## Appendix A. Wrap-around-free grids for $V\psi$ and the three-halves rule

### A.1 Premises and conventions

Take first one direction of a periodic cell, of length $L$, with the phase $\theta=2\pi x/L$ as coordinate. A periodic function is expanded as

$$
f(\theta)=\sum_m f_m e^{im\theta},\qquad f_m=\frac{1}{2\pi}\int_0^{2\pi}f(\theta)\,e^{-im\theta}\,d\theta ,\tag{A1}
$$

where the integer index $m$ labels the reciprocal-lattice vector $G=2\pi m/L$. The function has *degree at most* $S$ if $f_m=0$ for $|m|>S$. The derivation rests on three premises.

1. An orbital is $\psi=e^{ikx}u(\theta)$, where $u=\sum_{m=-n}^{n}c_m e^{im\theta}$ with $n\ge1$ and arbitrary complex $c_m$.
2. The potential $V$ is local, real and periodic, and its coefficients $V_q$ are absolutely summable. Multiplication by $V$ commutes with the Bloch factor, so it suffices to study $Vu$.
3. The grid consists of the points $\theta_j=2\pi j/N$, $j=0,\dots,N-1$, with $N\ge 2n+1$, so that the orbital indices are distinct modulo $N$.

The discrete Fourier transform, which a fast Fourier transform evaluates, is normalised as

$$
\tilde f_m=\frac1N\sum_{j=0}^{N-1}f(\theta_j)\,e^{-im\theta_j}.\tag{A2}
$$

It has period $N$ in $m$. A component is called *exact* if $\tilde f_m=f_m$ for every admissible choice of coefficients, the arithmetic being taken as free of rounding. The dual-space technique evaluates two factors on the grid, multiplies them point by point, applies (A2) and keeps the wanted components.

### A.2 The part of the potential that enters

Multiplying the series for $V$ and $u$ and collecting equal exponents gives the convolution

$$
(Vu)_m=\sum_{m'=-n}^{n}V_{m-m'}\,c_{m'}.\tag{A3}
$$

Projection onto the orbital basis keeps $|m|\le n$. For these components $|m-m'|\le|m|+|m'|\le2n$, so only the $V_q$ with $|q|\le2n$ enter. Define the truncated potential and its product with the orbital,

$$
V^{\mathrm t}(\theta)=\sum_{q=-2n}^{2n}V_q e^{iq\theta},\qquad w=V^{\mathrm t}u.\tag{A4}
$$

Then $w_m=(Vu)_m$ for $|m|\le n$: the truncation leaves the projected product unchanged.

Indices add under multiplication, so $w$ has degree at most $3n$, with outermost component $w_{3n}=V_{2n}c_n$. Giving each of its components a separate place in the transform would take $6n+1$ points. The task is to find the smallest grid that preserves the central $2n+1$ components.

### A.3 The wrap-around identity

For an integer $s$ put $z=e^{2\pi is/N}$. If $s$ is a multiple of $N$, then $z=1$ and $\sum_{j=0}^{N-1}z^j=N$. Otherwise $z\ne1$ and $z^N=1$, so the geometric sum $(1-z^N)/(1-z)$ vanishes. Hence

$$
\frac1N\sum_{j=0}^{N-1}e^{is\theta_j}=\begin{cases}1,& s\equiv0\pmod N,\\ 0,&\text{otherwise.}\end{cases}\tag{A5}
$$

Insert the series (A1) into (A2). Absolute summability allows the two sums to be exchanged, and (A5) selects the indices congruent to $m$:

$$
\tilde f_m=\sum_s f_s\,\frac1N\sum_{j=0}^{N-1}e^{i(s-m)\theta_j}=f_m+\sum_{p\ne0}f_{m+pN}.\tag{A6}
$$

The last sum, over nonzero integers $p$, is the wrap-around or aliasing error.

Now let $f$ have degree at most $S$. For $p\neq0$ the triangle inequality gives $|m+pN|\ge N-|m|$. Every term of the error therefore vanishes if $N-|m|>S$. Since all quantities are integers,

$$
\tilde f_m=f_m\qquad\text{for}\qquad|m|\le N-S-1.\tag{A7}
$$

Equivalently, all components up to a wanted index $K$ are exact if

$$
N\ge S+K+1.\tag{A8}
$$

The pointwise product of two sets of grid values is the set of grid values of the product function. Equations (A7) and (A8) thus apply to the dual-space technique, with $S$ the sum of the degrees of the two factors.

### A.4 The grid for $V\psi$

**Sufficiency.** For $w=V^{\mathrm t}u$ set $S=3n$ and $K=n$ in (A8):

$$
\boxed{N\ge4n+1\quad\Longrightarrow\quad\tilde w_m=(Vu)_m\ \text{ for }|m|\le n.}\tag{A9}
$$

Wrap-around still takes place. For $N=4n+1$, label the transform by $-2n,\dots,2n$. The components $2n+1,\dots,3n$ are shifted by $-N$ onto $-2n,\dots,-n-1$, and their negative counterparts by $+N$ onto $n+1,\dots,2n$. Both ranges are discarded by the projection.

**Necessity.** For any $N$ with $2n+1\le N\le4n$ choose $u=e^{in\theta}$ and $V=2v\cos[(N-2n)\theta]$, with real $v\ne0$. This potential has degree at most $2n$, and

$$
w=v\,e^{i(N-n)\theta}+v\,e^{i(3n-N)\theta}.
$$

The first term wraps onto $m=-n$. The index of the second exceeds $-n$ by $4n-N$, which lies between $0$ and $2n-1$ and is therefore not a nonzero multiple of $N$. Equation (A6) gives $\tilde w_{-n}-w_{-n}=v$, so the bound in (A9) cannot be lowered.

For $N=4n$ and general coefficients, (A7) protects $|m|\le n-1$, and (A6) gives the two remaining errors:

$$
\tilde w_{-n}-w_{-n}=V_{2n}c_n,\qquad \tilde w_{n}-w_{n}=V_{-2n}c_{-n}.\tag{A10}
$$

**Role of the truncation.** Let $U$ be whichever potential is placed on the grid. Inserting the series for $u$ into (A2) and summing over $j$ first yields

$$
\widetilde{(Uu)}_m=\sum_{m'}\tilde U_{m-m'}\,c_{m'},\qquad \tilde U_q=\sum_pU_{q+pN}.\tag{A11}
$$

The grid operator thus has matrix elements $\tilde U_{m-m'}$, and it reproduces (A3) if and only if $\tilde U_q=V_q$ for all $|q|\le2n$. The number $4n+1$ is the count of these index differences. If the untruncated $V$ is sampled instead of $V^{\mathrm t}$, each matrix element acquires the error $\sum_{p\ne0}V_{q+pN}$, which $N\ge4n+1$ does not remove in general. For a sampled potential of degree at most $Q$, (A8) with $S=Q+n$ and $K=n$ gives the sufficient condition $N\ge Q+2n+1$.

### A.5 Two orbitals and the three-halves rule

Let $u$ and $u'$ have degree at most $n$, with coefficients $c_m$ and $d_m$ that are zero outside $|m|\le n$. Their product $\rho=u^*u'$ has components

$$
\rho_s=\sum_m c_m^*\,d_{m+s}\tag{A12}
$$

and degree at most $2n$. For $u'=u$ it is the orbital density $|\psi|^2$. Equation (A7) with $S=2n$ gives

$$
\boxed{\tilde\rho_m=\rho_m\quad\text{for}\quad|m|\le N-2n-1.}\tag{A13}
$$

This range cannot be widened. For $u=e^{-in\theta}$ and $u'=e^{in\theta}$ the product is $e^{2in\theta}$, which wraps onto $m=2n-N$, where the true component is zero.

If the product is wanted only within the orbital basis, $K=n$, the condition is

$$
\boxed{N\ge3n+1=\tfrac12\,(3M-1),\qquad M=2n+1.}\tag{A14}
$$

The minimal ratio of grid points to basis functions, $N/M$, tends to $3/2$ as $n$ grows. This is the three-halves rule.

If the whole product is wanted, $K=2n$, the condition becomes $N\ge4n+1$. One grid therefore serves both the complete density and the projected $V\psi$. It also gives the potential expectation value. The function $V^{\mathrm t}|u|^2$ has degree at most $4n$, so (A8) with $K=0$ shows that for $N\ge4n+1$

$$
\frac1N\sum_{j=0}^{N-1}V^{\mathrm t}(\theta_j)\,|u(\theta_j)|^2=\sum_{m,m'}c_m^*\,V_{m-m'}\,c_{m'}.\tag{A15}
$$

The three-halves grid does not suffice for $V\psi$ with a general potential: at $N=3n+1$ and $S=3n$, (A7) protects just $m=0$. It does suffice if the potential has degree at most $n$.

### A.6 Three dimensions and a spherical cutoff

Let the lattice vectors $\mathbf a_i$ and reciprocal vectors $\mathbf b_i$ satisfy $\mathbf a_i\cdot\mathbf b_l=2\pi\delta_{il}$. For $\mathbf G=\sum_i m_i\mathbf b_i$ and grid points $\mathbf r=\sum_i(j_i/N_i)\,\mathbf a_i$, the phase is $\mathbf G\cdot\mathbf r=2\pi\sum_i m_ij_i/N_i$, whatever the cell angles. The grid sum factorises into three sums of type (A5), and the wrapped indices are $m_i+p_iN_i$. Each error term has at least one $p_i\ne0$ and vanishes if (A8) holds along that axis. It is therefore sufficient to impose the one-dimensional conditions axis by axis.

Define the basis by $|\mathbf k+\mathbf G|\le G_c$, with cutoff energy $E_c=\hbar^2G_c^2/2m_e$ and electron mass $m_e$. Write $\mathbf k=\sum_i\kappa_i\mathbf b_i$. Since $2\pi(m_i+\kappa_i)=(\mathbf k+\mathbf G)\cdot\mathbf a_i$, the Cauchy–Schwarz inequality gives

$$
|m_i+\kappa_i|\le\nu_i,\qquad \nu_i=\frac{G_c\,|\mathbf a_i|}{2\pi}.\tag{A16}
$$

At $\mathbf k=0$ this gives $|m_i|\le n_i=\lfloor\nu_i\rfloor$, so the preceding sufficient conditions apply with $n_i$ in place of $n$.

At general $\mathbf k$ the shift $\kappa_i$ cancels from index differences, so $|m_i-m_i'|\le D_i=\lfloor2\nu_i\rfloor$. Truncate the potential to $|q_i|\le D_i$. By (A8) with $S=K=D_i$, the matrix elements in (A11) are then exact at every $\mathbf k$ if

$$
N_i\ge2D_i+1.\tag{A17}
$$

Because $D_i$ equals $2n_i$ or $2n_i+1$, this bound is $4n_i+1$ or $4n_i+3$.

### A.7 Numerical illustration: the conventional cell of NaCl

Take the cubic cell with the compiled lattice constant $a=$ 5.64 Å (300 K, listed by Wikipedia) and choose $E_c=$ 400 eV. Then $G_c=$ 10.2 Å⁻¹ and $\nu=$ 9.20, so that $n=$ 9 along each axis at $\mathbf k=0$.

The potential enters up to index 18, and $V^{\mathrm t}u$ extends to index 27. Equation (A9) requires $N=$ 37 points per edge, a spacing of 0.152 Å. Here $D=$ 18 equals $2n$, so by (A17) the same grid serves every $\mathbf k$. The three-halves rule (A14) requires 28 points per edge. The first grid has 2.31 times as many points in the cell as the second.

To evaluate the errors on smaller grids, assume a model potential and a model orbital at $\mathbf k=0$ that vary along one cube axis:

$$
V_q=-\frac{V_0}{1+q^2}\quad(|q|\le2n),\qquad c_m=\frac{C}{1+m^2}\quad(|m|\le n).
$$

All orbital indices $(m,0,0)$ lie inside the cutoff sphere because $n\le\nu$. The errors below belong to this assumed model; NaCl supplies the cell size.

Define the relative error $\delta f_m=(\tilde f_m-f_m)/f_m$, from which the amplitudes $V_0$ and $C$ cancel, and take $\rho=|u|^2$. For $N\ge2n+1$ and the three components considered, only the term $p=1$ of (A6) can lie within the degree of the product. Hence

$$
\delta w_{-n}=\frac{w_{N-n}}{w_{-n}},\qquad \delta\rho_{-n}=\frac{\rho_{N-n}}{\rho_{-n}},\qquad \delta\rho_{-2n}=\frac{\rho_{N-2n}}{\rho_{-2n}},
$$

with the components given by (A3) and (A12).

| Grid | $N$ | $\delta w_{-n}$ | $\delta\rho_{-n}$ | $\delta\rho_{-2n}$ |
|---|---|---|---|---|
| $2n+1$ | 19 | 0.663 | 0.468 | 8480 |
| $3n$ | 27 | 0.109 | 0.00258 | 388 |
| $3n+1$ | 28 | 0.0550 | 0 | 182 |
| $4n$ | 36 | 5.70 × 10⁻⁴ | 0 | 1 |
| $4n+1$ | 37 | 0 | 0 | 0 |

The error of $\rho_{-n}$ vanishes from $N=3n+1$ on, while on that grid the edge component of $V\psi$ is still wrong by 5.50 %. At $N=4n$ the error of $w_{-n}$ is the single term (A10), and the equal components $\rho_{2n}$ and $\rho_{-2n}$ share one place in the transform, which doubles the latter. At $N=4n+1=$ 37 all three errors are zero.

How fast do the errors at the edge of the orbital basis fall as the grid is refined? The figure shows $\delta w_{-n}$ and $\delta\rho_{-n}$ for the assumed model with $n=$ 9, each step beginning at the integer $N$ to which it belongs. The density error drops from 46.8 % on the smallest grid to zero at $N=3n+1=$ 28, whereas the error of $V\psi$ starts at 66.3 %, is still 5.50 % on the three-halves grid, and has a small tail that ends only at $N=4n+1=$ 37.

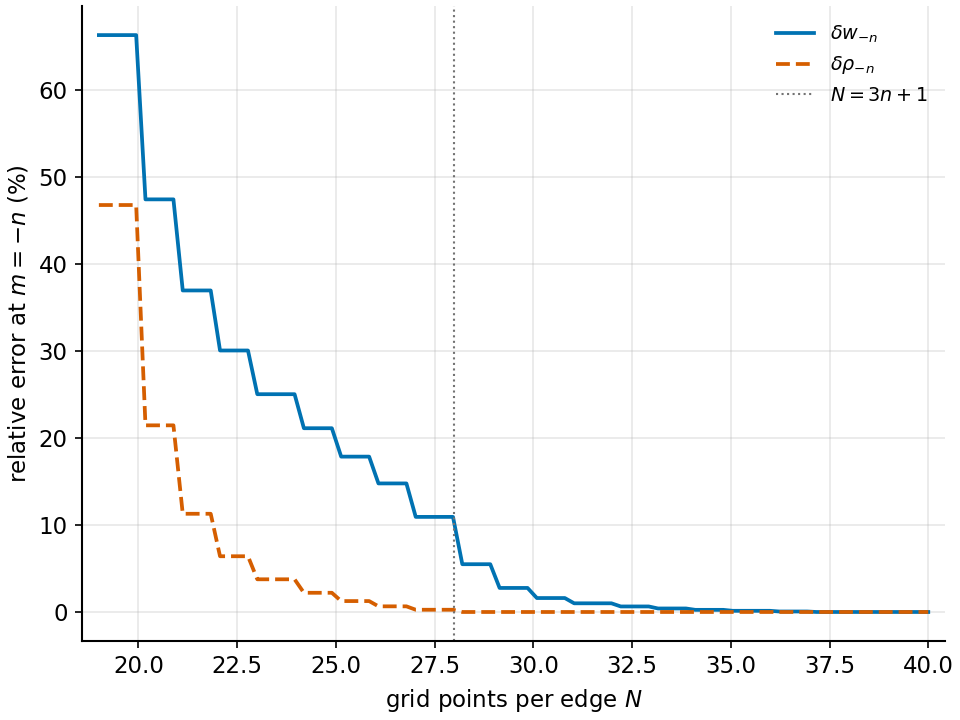

